## Long-wave solutal Marangoni threshold of a drying PMMA layer

### Result

A flat liquid layer of thickness $h$ lies on an impermeable, no-slip base at $z=0$ and dries at its free surface $z=h$. Only the volatile cosolvent evaporates. PMMA and anisole, in a fixed ratio, together form the solute of an effective binary, with mass concentration $c$ and depth average $\bar c$. Let $\sigma_c=d\sigma/dc$ be the slope of the surface tension, $\eta$ the viscosity, $D$ the diffusivity, $E$ the speed at which the surface recedes, and $G=\partial c/\partial z$ the base gradient at the surface. With

$$\mathrm{Ma}=\frac{\sigma_c G h^2}{\eta D},\qquad G=\frac{E\bar c}{D},$$

a relative concentration modulation $r=C/\bar c$ of wavenumber $k$ grows at the rate

$$\gamma=\frac{1}{r}\frac{dr}{dt}=Dk^2\left(\frac{\mathrm{Ma}}{\mathrm{Ma}_c}-1\right),\qquad \mathrm{Ma}_c=80.$$

Long-wave convection therefore starts when $\mathrm{Ma}>\mathrm{Ma}_c$.

The premises are:

- $kh\ll1$ and $Eh/D\ll1$, with $\mathrm{Ma}$ held finite.
- $\sigma_c$, $\eta$ and $D$ are constant, volumes are additive, and $E$ is uniform and independent of the modulation.
- The flow is Stokes flow without buoyancy, and the surface stays flat.

**Inverse form.** Growth rates measured at equal $\bar c$ and $E$ but different $h$ lie on a straight line in $x=h^2$:

$$y\equiv\frac{\gamma}{k^2}=-D+Bx,\qquad B=\frac{\sigma_c E\bar c}{\mathrm{Ma}_c\,\eta D}.$$

The intercept gives $D$, and the slope then gives $\sigma_c$. The threshold thickness is $h_c=\sqrt{D/B}$.

### Problem

The following values are made for the exercise and rounded as data are. Five layers carry a weak modulation of wavelength 2 mm. The rate $\gamma$ is the slope of $\ln r$ at the moment when the layer has the stated thickness.

| $h$ (µm) | $10^3\gamma$ (s⁻¹) |
|---|---|
| 15 | -3.55 |
| 20 | -2.35 |
| 25 | -1.05 |
| 30 | 0.78 |
| 35 | 2.73 |

Each value of $10^3\gamma$ has an independent standard error of 0.08 s⁻¹. At the moment of measurement all layers have $\bar c=$ 400 kg/m³, $E=$ 40 ± 1 nm/s and $\eta=$ 0.012 ± 0.0004 Pa s. The errors of $E$ and $\eta$ are common to all layers and independent of each other and of the rates. The values of $h$, $k$ and $\bar c$ are taken as free of error.

Find $D$, $\sigma_c$ and $h_c$ with their standard errors.

### Proof of the growth law

**Base profile.** Additive volumes leave the undisturbed liquid at rest while the surface recedes. No solute leaves, so $h\bar c$ is constant and $\bar c$ rises at the rate $E\bar c/h$. To leading order in $Eh/D$ the whole profile rises at this rate, and diffusion gives $D\,\partial_z^2c_0=E\bar c/h$. With zero gradient at the base,

$$\frac{\partial c_0}{\partial z}=\frac{Gz}{h},\qquad G=\frac{E\bar c}{D},$$

which is a parabolic concentration profile.

**Flow.** The modulation is $C(x,t)\propto\cos kx$. Its variation over the depth is smaller than $C$ by factors of order $(kh)^2$ and $Eh/D$, so $C$ is uniform in $z$ to leading order. For $kh\ll1$ the pressure does not vary with depth, and the horizontal velocity $u$ is quadratic in $z$. It satisfies

$$u(0)=0,\qquad \eta\,\partial_zu(h)=\sigma_c\,\partial_xC,\qquad \int_0^h u\,dz=0.$$

The last condition expresses the flat surface. The solution is

$$u=\frac{\sigma_c\,\partial_xC}{\eta}\left(\frac{3z^2}{4h}-\frac z2\right).$$

Continuity, $\partial_zw=-\partial_xu$ with $w(0)=0$, gives the vertical velocity

$$w=\frac{\sigma_c\,\partial_x^2C}{4\eta h}\,z^2(h-z).$$

**Solute balance.** Integrate the linearised transport equation from the base to the receding surface. The solute flux through both boundaries vanishes, so

$$\frac{\partial(hC)}{\partial t}=Dh\,\partial_x^2C-\int_0^h w\,\frac{Gz}{h}\,dz.$$

Since $\int_0^h z^3(h-z)\,dz=h^5/20$, the last integral equals $\sigma_cGh^3\,\partial_x^2C/(4\cdot20\,\eta)$. With $\partial_x^2C=-k^2C$,

$$\frac{1}{hC}\frac{\partial(hC)}{\partial t}=-Dk^2\left(1-\frac{\mathrm{Ma}}{4\cdot20}\right).$$

Because $h\bar c$ is constant, $hC$ is proportional to $r$, and the left side is $\gamma$. This proves the growth law and $\mathrm{Ma}_c=4\cdot20$. Inserting $G=E\bar c/D$ gives the straight line in $h^2$. ∎

### Inference

All $y_i=\gamma_i/k^2$ have the same standard error $s_y=s_\gamma/k^2$. With $N=5$, means $\bar x$, $\bar y$ and $S=\sum_i(x_i-\bar x)^2$, unweighted least squares gives

$$B=\frac{1}{S}\sum_i(x_i-\bar x)\,y_i,\qquad D=B\bar x-\bar y.$$

The data yield $B=$ 0.635 s⁻¹ and $D=$ 498 µm²/s. The remaining parameters follow from

$$\sigma_c=\frac{\mathrm{Ma}_c\,\eta DB}{E\bar c},\qquad h_c=\sqrt{\frac DB}.$$

The sum of squared residuals divided by $s_y^2$ is 1.9. Its expectation for a correct line with three degrees of freedom is 3.

The measured values $y_i$ are compared with the fitted line $y=-D+Bx$ over $x=h^2$, at the fixed values $\bar c=$ 400 kg/m³, $E=$ 40 nm/s, $\eta=$ 0.012 Pa s and a wavelength of 2 mm. The points lie close to the line, which extrapolates to $-D$ at $x=0$ and crosses zero at $x=h_c^2$, between the third and fourth points.

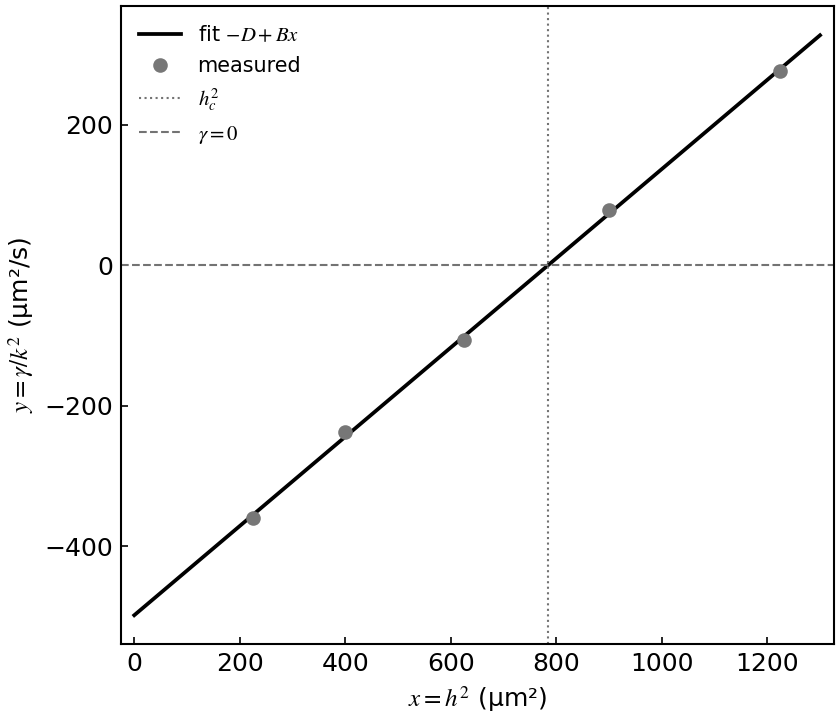

### How the data errors carry through

Since $\sum_i(x_i-\bar x)=0$, the errors of $\bar y$ and $B$ are uncorrelated. From $\delta D=\bar x\,\delta B-\delta\bar y$ it follows that

$$s_B^2=\frac{s_y^2}{S},\qquad s_D^2=s_y^2\left(\frac1N+\frac{\bar x^2}{S}\right),\qquad \mathrm{cov}(D,B)=\frac{\bar x\,s_y^2}{S}.$$

The covariance is positive.

**Threshold thickness.** Let $x_c=h_c^2=D/B$. To first order,

$$\delta x_c=\frac{\delta D-x_c\,\delta B}{B}=\frac{(\bar x-x_c)\,\delta B-\delta\bar y}{B},$$

and with $\delta h_c=\delta x_c/(2h_c)$,

$$s_{h_c}=\frac{s_y}{2Bh_c}\sqrt{\frac1N+\frac{(\bar x-x_c)^2}{S}}.$$

Neither $\eta$ nor $E$ enters, so their errors do not affect $h_c$.

**Surface-tension slope.** Here the product $DB$ enters, and the covariance adds:

$$\left(\frac{s_{\sigma_c}}{\sigma_c}\right)^2=\frac{s_D^2}{D^2}+\frac{s_B^2}{B^2}+\frac{2\,\mathrm{cov}(D,B)}{DB}+\frac{s_\eta^2}{\eta^2}+\frac{s_E^2}{E^2}.$$

The first three terms give a relative error of 3.1 % for the product $DB$. The ratio $D/B$, in which the covariance subtracts, has a relative error of 0.76 %.

### Answer

| Parameter | Value | Standard error |
|---|---|---|
| $D$ (µm²/s) | 498 | 8 |
| $\sigma_c$ (µN m²/kg) | 19.0 | 1.0 |
| $h_c$ (µm) | 28.01 | 0.11 |

The threshold lies between the third and fourth thicknesses, where the measured rate changes sign. The inferred $\sigma_c$ is positive: solute enrichment raises the surface tension in this model. In the thickest layer $kh=$ 0.11 and $Eh/D=$ 0.0028, so both expansion parameters are small compared with one throughout the data.